Lowest-Landau-level projection of Jain wavefunctions

Conventions

Particles move in a plane, with z = x + iy, z̄ = x − iy and ∂ = ∂/∂z at fixed z̄. The magnetic length is ℓ. The field direction is chosen so that the lowest Landau level (LLL) consists of the functions f(z) exp(−|z|²/4ℓ²) with f analytic.

We write wavefunctions without their Gaussian. It goes into the weight exp(−|z|²/2ℓ²) of the inner product, and derivatives do not act on it. The operator that raises the Landau level is then proportional to z̄ − 2ℓ²∂, and the unnormalised orbitals are

φ_(λ,b) = (z̄ − 2ℓ²∂)^λ z^b,  λ, b = 0, 1, 2, …

with level index λ and angular momentum (b − λ)ħ. P is the orthogonal projector onto the LLL for every particle.

For N particles, with N a multiple of n, Φ_n is the Slater determinant of the orbitals λ = 0, …, n − 1 and b = 0, …, N/n − 1. In particular Φ_1 = ∏_(j<k) (z_k − z_j). The unprojected Jain state is Φ_n Φ_1^q, with q a positive integer. It describes fermions for even q and bosons for odd q.

Problem 1. The projection rule

Find P(z̄^λ z^m) for one particle.

Solution. The angular integral makes different powers of z orthogonal, and the radial integral gives

⟨z^m|z^m⟩ = π (2ℓ²)^(m+1) m!.

The function z̄^λ z^m has angular momentum (m − λ)ħ, so its projection vanishes for m < λ and is otherwise a multiple of z^(m−λ). Its overlap with z^(m−λ) is the same integral as ⟨z^m|z^m⟩. Dividing by ⟨z^(m−λ)|z^(m−λ)⟩ gives

P(z̄^λ z^m) = (2ℓ²)^λ [m!/(m − λ)!] z^(m−λ) = (2ℓ²∂)^λ z^m.  (1)

The last form also covers m < λ. By linearity, any polynomial is projected by moving every z̄ to the left and replacing it by 2ℓ²∂. The order matters: P(z̄z) = 2ℓ², whereas z∂ applied to 1 gives zero.

Problem 2. The full projection

Find P(φ_(λ,b) F) for a polynomial F(z), and use it to project the Jain state.

Solution. Expand the orbital with the binomial theorem and apply (1):

P(φ_(λ,b) F) = (2ℓ²)^λ Σ_r [λ!/(r!(λ − r)!)] (−1)^r ∂^(λ−r) (F ∂^r z^b).

By the product rule ∂ = ∂′ + ∂″, where ∂′ acts on z^b and ∂″ on F. The sum is the expansion of (∂ − ∂′)^λ = (∂″)^λ, so

P(φ_(λ,b) F) = (2ℓ²)^λ z^b ∂^λ F.  (2)

Applying (2) to each particle in each term of Φ_n gives

Ψ_P = P(Φ_n Φ_1^q) = det[(2ℓ²)^λ z_j^b ∂_j^λ] Φ_1^q.  (3)

Rows are labelled by the occupied orbitals a = (λ, b) and columns by the particles j. The entries are operators acting on Φ_1^q. Those in different columns commute, so the determinant is well defined.

Problem 3. The Jain–Kamilla form

Let q = 2p with p a positive integer, and define J_j = ∏_(k≠j) (z_j − z_k). Absorb Φ_1^(2p) into the determinant, project each entry separately, and evaluate the entries.

Solution. Each pair occurs twice in ∏_j J_j, with opposite signs, so ∏_j J_j = (−1)^(N(N−1)/2) Φ_1². Multiplying column j of Φ_n by J_j^p therefore gives

Φ_n Φ_1^(2p) = ± det[φ_a(r_j) J_j^p],

where r_j is the position of particle j and the sign is (−1)^(pN(N−1)/2). With the same sign, the Jain–Kamilla state is defined as

Ψ_JK = ± det[P(φ_a(r_j) J_j^p)].  (4)

By (2), its entries are the polynomials (2ℓ²)^λ z_j^b ∂_j^λ J_j^p. Exchanging two particles exchanges two columns, so Ψ_JK is an antisymmetric LLL state.

To evaluate the derivatives, define

S_s(j) = Σ_(k≠j) 1/(z_j − z_k)^s.

Then ∂_j J_j^p = p S_1 J_j^p and ∂_j S_s = −s S_(s+1). Writing ∂_j^λ J_j^p = Q_λ(j) J_j^p, we obtain Q_0 = 1 and Q_(λ+1) = ∂_j Q_λ + p S_1 Q_λ. Thus

Q_1 = p S_1,
Q_2 = p² S_1² − p S_2,
Q_3 = p³ S_1³ − 3p² S_1 S_2 + 2p S_3.

By induction, Q_λ is a polynomial in S_1, …, S_λ. Taking J_j^p back out of each column cancels the sign:

Ψ_JK = Φ_1^(2p) det[(2ℓ²)^λ z_j^b Q_λ(j)].  (5)

At distinct particle positions, the state follows from Φ_1, the sums S_1, …, S_(n−1) and one N × N determinant of numbers.

Problem 4. Bosons at ν = 2/3

Take n = 2 and q = 1. Find the filling ν, defined as the large-N limit of N²/(2L) for total angular momentum Lħ, and construct a bosonic Jain–Kamilla state. From here on, coordinates in polynomials are in units of √2 ℓ, which sets 2ℓ² = 1 in (1)–(5).

Solution. Φ_1 contributes N(N − 1)/2 to L. The two levels of Φ_2 contribute the sums of b and of b − 1 over b = 0, …, N/2 − 1. The total is L = (3/4)N(N − 2), so ν = 2/3.

Here p would be 1/2, and J_j^(1/2) is not a polynomial, so (2) does not apply to it. Instead, form the fermionic state with p = 1. An antisymmetric polynomial vanishes whenever z_j = z_k and is therefore divisible by Φ_1. The quotient is a symmetric polynomial with the required L. With σ_j = S_1(j), it is

Ψ_B = Φ_1 det[z_j^b ; z_j^b σ_j],  b = 0, …, N/2 − 1,  (6)

where the semicolon separates the rows of the two levels. Setting p = 1/2 directly in (5) halves each of the last N/2 rows and gives the same state, multiplied by 2^(−N/2).

Problem 5. Four bosons

For N = 4, where L = 6, find Ψ_B and Ψ_P explicitly. Are they the same state?

Solution. The rows are (1, z_j, σ_j, z_j σ_j) in (6) and (1, z_j, ∂_j, z_j ∂_j) in (3). Since ∂_j Φ_1 = σ_j Φ_1, for j ≠ k we have

∂_j ∂_k Φ_1 = [σ_j σ_k + 1/(z_j − z_k)²] Φ_1.

Expand (3) in minors of its last two rows. The derivative ∂_j ∂_k with j < k has the coefficient ±(z_d − z_c)(z_k − z_j), where c < d are the other two particles. The terms σ_j σ_k add up to Ψ_B. In the remaining terms the denominators cancel, leaving

X = Ψ_P − Ψ_B = Σ_(c<d) (z_c − z_d)² ∏_(k≠c,d) (z_c − z_k)(z_d − z_k).

A common shift of all z_j adds multiples of rows 1 and 3 to rows 2 and 4, so both states are translation invariant. They are polynomials in the orthonormal relative coordinates

ξ = (z_1 + z_2 − z_3 − z_4)/2,
η = (z_1 − z_2 + z_3 − z_4)/2,
ζ = (z_1 − z_2 − z_3 + z_4)/2.

Particle permutations permute these coordinates and reverse their signs in pairs. A symmetric polynomial of degree 6 in them therefore has the form A u_1 + B u_2 + C u_3, with

u_1 = ξ⁶ + η⁶ + ζ⁶,
u_2 = ξ⁴(η² + ζ²) + η⁴(ξ² + ζ²) + ζ⁴(ξ² + η²),
u_3 = ξ²η²ζ².

Φ_1 is cubic in z_1, and either determinant raises that degree by at most one. The z_1⁶ term is thus absent, which requires C = −3(A + 2B).

To fix A and B, take the positions (1, −1, t, −t). There ξ = 0, η = 1 + t and ζ = 1 − t, so u_3 = 0 and

u_1 = 2(1 + t²)(1 + 14t² + t⁴),  u_2 = 2(1 + t²)(1 − t²)².

Also Φ_1 = 4t(1 − t²)², σ_1 = −σ_2 = 1/2 + 2/(1 − t²) and σ_3 = −σ_4 = 1/(2t) − 2t/(1 − t²). The determinant in (6) equals 4(tσ_1 − σ_3)(tσ_3 − σ_1), which gives

Ψ_B = 16(1 + t²)(1 − 10t² + t⁴),  X = 4(1 + t²)(1 − t²)².

Matching coefficients yields X = 2(u_2 − 6u_3) and

Ψ_B = −4(u_1 − 3u_2 + 15u_3),
Ψ_P = −2(2u_1 − 7u_2 + 36u_3).  (7)

These are not proportional. Projecting entry by entry and projecting the whole wavefunction give different LLL states.

Problem 6. Overlap and contact energy

Find the normalised overlap of the states (7), and their mean energies for the interaction g₂ Σ_(j<k) δ²(r_j − r_k) with g₂ > 0.

Solution. An orthogonal change of coordinates preserves the Gaussian weight. Distinct monomials in ξ, η, ζ are therefore orthogonal, and each has a squared norm equal to the product of the factorials of its exponents, up to a common constant. For real A, B, C the squared norm is

D = 3(6! A²) + 6(4!·2! B²) + 8C².

The corresponding bilinear form gives a normalised overlap of 0.9971 between Ψ_B and Ψ_P.

A pair with relative angular momentum mħ carries the factor (z_j − z_k)^m, which vanishes at contact for m > 0. For m = 0 the normalised density at separation r is exp(−r²/4ℓ²)/(4πℓ²), in ordinary units. Each pair thus contributes V_0 = g₂/(4πℓ²) times the projector onto m = 0.

Since z_1 − z_2 = η + ζ, this projector for the pair (1, 2) sets η = −ζ = w/√2, where w = (η − ζ)/√2 is the remaining normalised coordinate. The polynomial becomes

A ξ⁶ + B ξ⁴w² + (B/2 + C/4) ξ²w⁴ + (A + B) w⁶/4,

with squared norm

W = 6! A² + 4!·2! [B² + (B/2 + C/4)²] + 6! (A + B)²/16.

The six pairs contribute equally, so

E = 6 V_0 W/D.  (8)

Inserting (7) gives E_B = 1.442 V_0 and E_P = 1.415 V_0. The minimum of (8) is the lowest eigenvalue of the generalised eigenproblem for the quadratic forms 6V_0 W and D in (A, B, C), namely E_min = 1.382 V_0. It is the lowest energy of a translation-invariant LLL state of four bosons with L = 6.

The mixing parameter s in Ψ_B + sX leads from the Jain–Kamilla state at s = 0 to the fully projected state at s = 1, and the figure shows the energy (8) along this family, with N = 4 and L = 6 fixed. The energy falls from 1.442 V_0 to 1.415 V_0 between the two projections. It keeps falling beyond s = 1 and passes through a shallow minimum just above E_min, so neither projection gives the best state of the family.

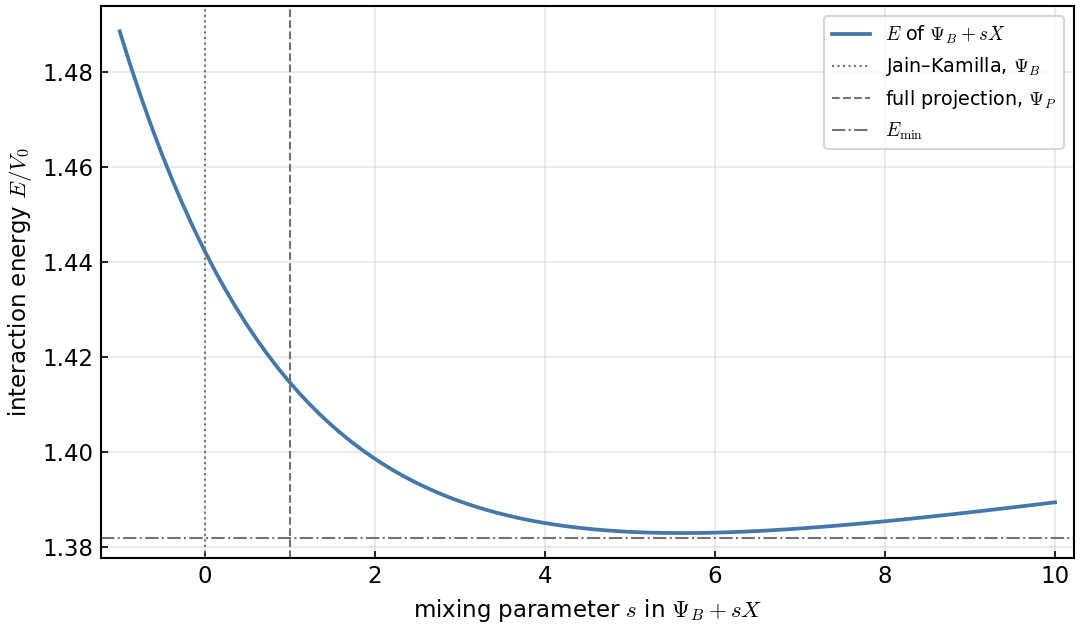

Problem 7. Rotating Rb-87 atoms

Four Rb-87 atoms of mass M = 86.909 amu, all in one internal state, occupy a harmonic trap that is circular in the plane and is viewed in a frame rotating at Ω. Assume the model parameters ω/2π = 500 Hz in the plane, ω_ax/2π = 10000 Hz along the axis, and a scattering length a_s = 5 nm. Restrict the atoms to the LLL and the axial ground state, and treat the interaction (4πħ²a_s/M) δ³(r) to first order. Find the interaction energy of the four-atom ν = 2/3 Jain state with each projection.

Solution. In the rotating frame, the planar Hamiltonian is that of the oscillator minus ΩL_z, where L_z is the angular momentum operator. Completing the square turns it into a Landau Hamiltonian with cyclotron frequency 2ω, plus (ω − Ω)L_z. The latter term is the same for all states with L = 6. The magnetic length is

ℓ = √(ħ/(2Mω)) = 341 nm.

The axial ground state has the length a_ax = √(ħ/(Mω_ax)) = 108 nm, and the integral of its squared density is 1/(√(2π) a_ax). Hence g₂ = 4πħ²a_s/(√(2π) M a_ax) and

V_0 = √(2/π) ħω a_s/a_ax,  V_0/h = 18.5 Hz.

Equation (8) then gives, for this model,

Jain–Kamilla form: E_B/h = 26.7 Hz,
full projection: E_P/h = 26.2 Hz,
minimum of (8): E_min/h = 25.6 Hz.

The largest of these, E_B, is 2.7% of the Landau-level spacing 2ħω. The Jain–Kamilla state lies 4.4% above E_min and the fully projected state 2.4% above it. The choice of projection changes the interaction energy of the four atoms by (E_B − E_P)/h = 0.51 Hz.